# Lateral decay of the interstitial excess in a thin silicon film: limits and scaling

## Problem

A free-standing silicon membrane fills $0<z<d$. Oxidation in an open window at $x<0$ injects self-interstitials. A wide inert mask covers $x>0$, where neither face injects any. Nothing varies along the mask edge. The excess $u(x,z)$ of the interstitial concentration over its equilibrium value diffuses with a constant, isotropic diffusivity $D$. The faces $z=0$ and $z=d$ remove the fluxes $k_1u$ and $k_2u$, with constant velocities $k_1,k_2\ge 0$ and $k_1+k_2>0$. In the steady state and without bulk loss,

$$\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial z^2}=0,\qquad D\frac{\partial u}{\partial z}\bigg|_{z=0}=k_1u,\qquad -D\frac{\partial u}{\partial z}\bigg|_{z=d}=k_2u. \tag{1}$$

The edge profile $u(0,z)$ is positive and bounded, and $u\to0$ as $x\to\infty$. The decay length $L$ is defined by $u\propto e^{-x/L}$ at large $x$.

(a) Find the dimensionless groups and the thin-film value of $L$.

(b) Find the equation that fixes $L$ at any thickness.

(c) Derive the leading correction for weak losses, and bound the error of the thin-film value.

(d) Treat strong losses.

(e) Find the scaling exponents and locate the crossovers.

(f) Add, one at a time, a bulk lifetime, a finite mask width and a finite oxidation time.

(g) Evaluate the results for a membrane 5 µm thick.

## Solution

### (a) Dimensional analysis and the thin-film reduction

The problem is linear, so the size of the excess does not affect $L$; part (b) shows that the shape of the edge profile does not affect it either. The five quantities $L,d,D,k_1,k_2$ are built from two dimensions, length and time. By the Buckingham theorem they form three groups, which we take as

$$\theta=\frac dL,\qquad B_1=\frac{k_1d}{D},\qquad B_2=\frac{k_2d}{D}.$$

Hence $L=d/\theta(B_1,B_2)$. Each $B_i$ is the ratio of the diffusion time $d^2/D$ to the surface removal time $d/k_i$. Reflection of the film exchanges the faces, so $\theta$ is symmetric in its arguments. Define

$$S=B_1+B_2=\frac{(k_1+k_2)d}{D},\qquad p=\frac{k_1k_2}{(k_1+k_2)^2}.$$

The asymmetry parameter $p$ runs from $0$, for one reflecting face, to $1/4$, for equal faces.

To find the function $\theta$, integrate (1) across the film. The thickness average $\bar u(x)$ obeys

$$Dd\,\frac{d^2\bar u}{dx^2}=k_1u(x,0)+k_2u(x,d).$$

The thin-film reduction replaces both face values by $\bar u$. The decaying solution is then $\bar u\propto e^{-x/L_0}$, with

$$\boxed{L_0=\sqrt{\frac{Dd}{k_1+k_2}}=\frac{d}{\sqrt S}}. \tag{2}$$

Part (c) proves that this replacement is justified for $S\ll1$.

### (b) The decay length at any thickness

Put $\zeta=z/d$. The products

$$u_n=e^{-\theta_nx/d}f_n(\zeta),\qquad f_n=\cos(\theta_n\zeta-\varphi_1)$$

satisfy Laplace's equation. The condition at $\zeta=0$ gives $\tan\varphi_1=B_1/\theta_n$, and that at $\zeta=1$ gives $\tan(\theta_n-\varphi_1)=B_2/\theta_n$. With arctangents taken between $0$ and $\pi/2$,

$$\theta_n=n\pi+\arctan\frac{B_1}{\theta_n}+\arctan\frac{B_2}{\theta_n},\qquad n=0,1,2,\dots$$

For positive $\theta_n$ the left side rises and the right side falls. There is therefore one root for each $n$, and it lies in $n\pi<\theta_n<(n+1)\pi$.

The $f_n$ are the eigenfunctions of a regular Sturm–Liouville problem, so they are orthogonal and complete. No zero or negative eigenvalue has been missed, because integration by parts gives

$$\theta_n^2\int_0^1f_n^2\,d\zeta=\int_0^1f_n'^2\,d\zeta+B_1f_n(0)^2+B_2f_n(1)^2>0.$$

The function $f_0$ is positive throughout the film, so a positive edge profile contains it with a positive coefficient. All higher modes have decay lengths below $d/\pi$, and relative to the lowest they fade at least as fast as $e^{-(\theta_1-\theta_0)x/d}$. Thus $\theta=\theta_0$, and $L=d/\theta$ follows from

$$\boxed{\theta=\varphi_1+\varphi_2,\qquad \varphi_i=\arctan\frac{B_i}{\theta}=\arctan\frac{k_iL}{D}}. \tag{3}$$

From here on the angles $\varphi_i$ refer to the lowest mode. Taking the cotangent of (3) and using $B_1B_2=pS^2$ gives the second form

$$\theta^2=pS^2+S\,\theta\cot\theta. \tag{4}$$

### (c) Weak losses

Since $\arctan y<y$ for $y>0$, equation (3) gives $\theta^2<S$, that is, $L>L_0$. The argument of the cosine in $f_0$ runs from $-\varphi_1$ to $\varphi_2$, so

$$0\le1-f_0\le\frac{\theta^2}{2}<\frac S2.$$

For $S\ll1$ the lowest mode is therefore flat across the film to relative order $S$, which is what the reduction assumed.

Insert $\theta\cot\theta=1-\theta^2/3+O(\theta^4)$ into (4) and iterate once from $\theta^2=S$:

$$\theta^2=S-\left(\tfrac13-p\right)S^2+O(S^3).$$

The inverse square root gives

$$\boxed{L=L_0\left[1+\frac{1-3p}{6}\,S+O(S^2)\right]}. \tag{5}$$

The relative correction is $S/24$ for equal faces and $S/6$ when one face reflects. It is positive because the loss-weighted mean of the face values lies below $\bar u$, so the reduction overstates the loss.

An upper bound follows from the partial-fraction series of the cotangent,

$$\frac{1-\theta\cot\theta}{\theta^2}=\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2-\theta^2}.$$

The sum rises with $\theta$ and equals $4/\pi^2$ at $\theta=\pi/2$. For $\theta<\pi/2$, equation (4) then gives $\theta^2>S(1-4\theta^2/\pi^2)$, or $1/\theta^2<1/S+4/\pi^2$. For $\theta\ge\pi/2$ the last inequality holds because $1/\theta^2\le4/\pi^2$. Hence, for every $S$ and $p$,

$$1<\frac{L}{L_0}<\sqrt{1+\frac{4S}{\pi^2}}. \tag{6}$$

A fractional tolerance $\varepsilon$ on $L/L_0-1$ is guaranteed by

$$S\le S_\varepsilon=\frac{\pi^2}{4}\left[(1+\varepsilon)^2-1\right]. \tag{7}$$

Conversely, $\theta<\pi$ implies $L/L_0>\sqrt S/\pi$, so the ratio grows without bound at large $S$.

### (d) Strong losses

**Both faces strong, $B_1,B_2\gg1$.** Use $\arctan(B/\theta)=\pi/2-\theta/B+O(B^{-3})$ for each face. Equation (3) becomes

$$\theta\left(1+\frac1{B_1}+\frac1{B_2}\right)=\pi+O(B_1^{-3}+B_2^{-3}),$$

so that

$$\boxed{L\simeq\frac1\pi\left(d+\frac D{k_1}+\frac D{k_2}\right)}. \tag{8}$$

The limiting value $d/\pi$ contains neither $D$ nor the $k_i$. The leading correction moves each perfectly absorbing boundary outward by the length $D/k_i$.

**One face weak and one strong, $B_1\ll1\ll B_2$.** Now $\varphi_1\simeq B_1/\theta$ and $\varphi_2\simeq\pi/2-\theta/B_2$. Dividing (3) by $\theta$ gives $\pi/(2\theta)\simeq1+1/B_2-B_1/\theta^2$. Setting $\theta=\pi/2$ in the small last term yields

$$L\simeq\frac{2d}{\pi}\left(1+\frac1{B_2}-\frac{4B_1}{\pi^2}\right). \tag{9}$$

The limit is twice that of (8), because the film now holds a quarter of a cosine period instead of a half.

### (e) Exponents and crossovers

Equation (3) gives the thickness explicitly in terms of the decay length:

$$d=L\left[\arctan\frac{k_1L}{D}+\arctan\frac{k_2L}{D}\right]. \tag{10}$$

At fixed $D$ and $k_i$ we have $\partial\varphi_i/\partial\ln L=\tfrac12\sin2\varphi_i$. Logarithmic differentiation of (10) then gives the local exponent

$$\nu=\frac{\partial\ln L}{\partial\ln d}=\left[1+\frac{\sin2\varphi_1+\sin2\varphi_2}{2\theta}\right]^{-1}. \tag{11}$$

The sum of the sines lies between $0$ and $2\theta$, so $1/2<\nu<1$. The exponent tends to $1/2$ for weak losses and to $1$ in both limits of part (d).

The ratio $L/d$ depends on the products $k_id/D$ alone. The exponent of $L$ with respect to $D$ is therefore $1-\nu$, and that with respect to a common factor in both velocities is $\nu-1$. They pass from $1/2$ and $-1/2$ in the thin film to zero in the thick one.

Define the crossover as the point where the leading asymptotes meet. For comparable faces, $d/\sqrt S=d/\pi$ gives

$$S_\times=\pi^2,\qquad d_\times=\frac{\pi^2D}{k_1+k_2}. \tag{12}$$

Both asymptotes are lower bounds, so $L$ lies above their intersection.

For $k_1\ll k_2$ there are three regimes:

| Thickness | Leading decay length |
|---|---|
| $d\ll D/k_2$ | $\sqrt{Dd/k_2}$ |
| $D/k_2\ll d\ll D/k_1$ | $2d/\pi$ |
| $d\gg D/k_1$ | $d/\pi$ |

The first two asymptotes meet at $B_2=\pi^2/4$. The last two do not meet, so we mark that crossover by the midpoint $\theta=3\pi/4$. With $\varphi_2\to\pi/2$, equation (3) places it at $\varphi_1=\pi/4$, that is, at $B_1=3\pi/4$.

### (f) Lifetime, mask width and time

With a constant bulk lifetime $\tau$ the diffusion equation is $\partial_tu=D\nabla^2u-u/\tau$. Multiply it by $f_0$ and integrate across the film. The boundary terms cancel, since $u$ and $f_0$ obey the same face conditions. The amplitude $a(x,t)$ of the lowest mode thus satisfies, at any $B_1$ and $B_2$,

$$\frac{\partial a}{\partial t}=D\frac{\partial^2a}{\partial x^2}-\frac a{t_0}-\frac a\tau,\qquad t_0=\frac{L^2}{D}. \tag{13}$$

For $S\ll1$ the surface lifetime $t_0$ tends to $d/(k_1+k_2)$, independent of $D$.

**Bulk loss.** Put $\ell=\sqrt{D\tau}$. The steady decay length $L_\tau$ obeys

$$\frac1{L_\tau^2}=\frac1{L^2}+\frac1{\ell^2}. \tag{14}$$

The binomial expansion gives

$$L_\tau\simeq L\left(1-\frac{L^2}{2\ell^2}\right)\quad(L\ll\ell),\qquad L_\tau\simeq\ell\left(1-\frac{\ell^2}{2L^2}\right)\quad(L\gg\ell).$$

The crossover lies at $L=\ell$, or $\tau=t_0$. The corresponding thickness $d_b$ is the right side of (10) evaluated at $L=\ell$.

**Mask width.** Take $\tau\to\infty$ and a mask on $0<x<W$, with the same steady amplitude $a_0$ at both edges. Then

$$\frac a{a_0}=\frac{\cosh[(x-W/2)/L]}{\cosh(W/2L)}=e^{-x/L}\,\frac{1+e^{-(W-2x)/L}}{1+e^{-W/L}}. \tag{15}$$

The single exponential holds where $W-2x\gg L$, which defines a wide mask. At the centre the ratio is $1/\cosh(W/2L)$, with the limits

$$1-\frac{W^2}{8L^2}\quad(W\ll L),\qquad 2e^{-W/2L}\left(1-e^{-W/L}\right)\quad(W\gg L).$$

It equals $1/2$ at the width $W_{1/2}=2L\,\operatorname{arcosh}2$.

**Oxidation time.** Take $\tau\to\infty$, a semi-infinite mask and no initial excess, and hold the edge amplitude at $a_0$ for $t>0$. With Laplace variable $s$, equation (13) gives

$$\tilde a=\frac{a_0}{s}\exp\left(-x\sqrt{\frac{s+1/t_0}{D}}\right).$$

Define the penetration length $\Lambda(t)=a_0^{-1}\int_0^\infty a\,dx$. Its transform is $\sqrt D/(s\sqrt{s+1/t_0})$, whose inverse is

$$\Lambda=L\operatorname{erf}\sqrt{t/t_0}. \tag{16}$$

The expansions of the error function give

$$\Lambda\simeq2\sqrt{\frac{Dt}{\pi}}\left(1-\frac{t}{3t_0}\right)\quad(t\ll t_0),\qquad \Lambda\simeq L\left(1-\sqrt{\frac{t_0}{\pi t}}\,e^{-t/t_0}\right)\quad(t\gg t_0).$$

At early times the surface losses drop out of the leading term. The two leading asymptotes meet at $t_\times=\pi t_0/4$.

### (g) Numbers for the membrane

Take $d=$ 5 µm and the assumed model parameters $D=$ 10⁻⁹ cm²/s, $k_1=$ 10⁻⁷ cm/s and $k_2=$ 3 × 10⁻⁷ cm/s. All values below belong to this model membrane.

The groups are $B_1=$ 0.0500, $B_2=$ 0.150, $S=$ 0.200 and $p=$ 0.1875. The decay length is:

- thin-film value (2): $L_0=$ 11.18 µm;
- corrected value (5): 11.34 µm;
- root of (3): $L=$ 11.34 µm;
- upper bound from (6): 11.62 µm.

Thus $L$ exceeds $L_0$ by 1.44 %, against 1.46 % from the leading correction. The lowest mode varies across the film by 5.3 % of its maximum. The next mode has a decay length of 1.56 µm.

For $\varepsilon=$ 0.05, equation (7) gives $S_\varepsilon=$ 0.253. This corresponds to thicknesses up to 6.32 µm, a range that includes the membrane. The crossover (12) lies at $d_\times=$ 247 µm, where $L$ is 1.47 times the common value of the two asymptotes.

The decay length $L$ from (3) is plotted against the thickness, together with its approximations, at fixed $D=$ 10⁻⁹ cm²/s, $k_1=$ 10⁻⁷ cm/s and $k_2=$ 3 × 10⁻⁷ cm/s. On the logarithmic axes its slope rises from $1/2$ to $1$, and the curve passes above the intersection of the asymptotes $L_0$ and $d/\pi$ at $d_\times$. The expansion (5) follows it on the thin side of the crossover, and (8) on the thick side.

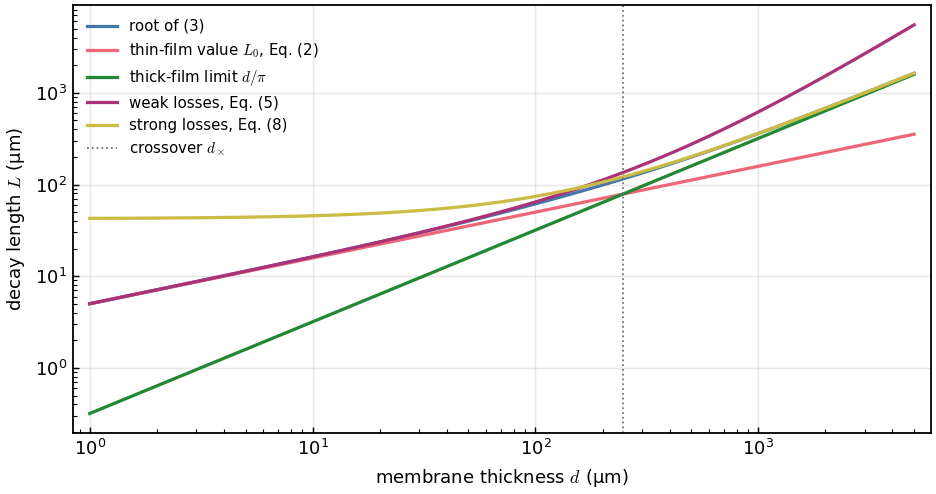

Multiplying both velocities by a factor $m$ at fixed thickness carries the membrane through the crossover:

| $m$ | $S$ | $L$ from (3), µm | $L_0$, µm | Eq. (5), µm | Eq. (8), µm | $\nu$ |
|---|---|---|---|---|---|---|
| 0.1 | 0.0200 | 35.4 | 35.4 | 35.4 | 426 | 0.501 |
| 1 | 0.200 | 11.3 | 11.2 | 11.3 | 44.0 | 0.514 |
| 10 | 2 | 3.99 | 3.54 | 4.05 | 5.84 | 0.600 |
| 100 | 20 | 1.99 | 1.12 | 2.75 | 2.02 | 0.817 |
| 1000 | 200 | 1.63 | 0.354 | 5.51 | 1.63 | 0.974 |

Of the two expansions, (5) is the closer in the first three rows and (8) in the last two.

Return to $m=1$, for which $t_0=$ 1290 s. An assumed bulk lifetime of 10000 s gives $\ell=$ 31.6 µm and shortens the decay length to $L_\tau=$ 10.7 µm. Bulk and surface losses are equal at $d_b=$ 33.7 µm, so the faces dominate in the membrane.

Without bulk loss, the centre amplitude is half the edge amplitude at $W_{1/2}=$ 29.9 µm. Under a mask 100 µm wide it is 2.43 % of the edge amplitude. The time crossover is $t_\times=$ 1010 s, and after 3600 s of oxidation the penetration length has reached 98.2 % of $L$.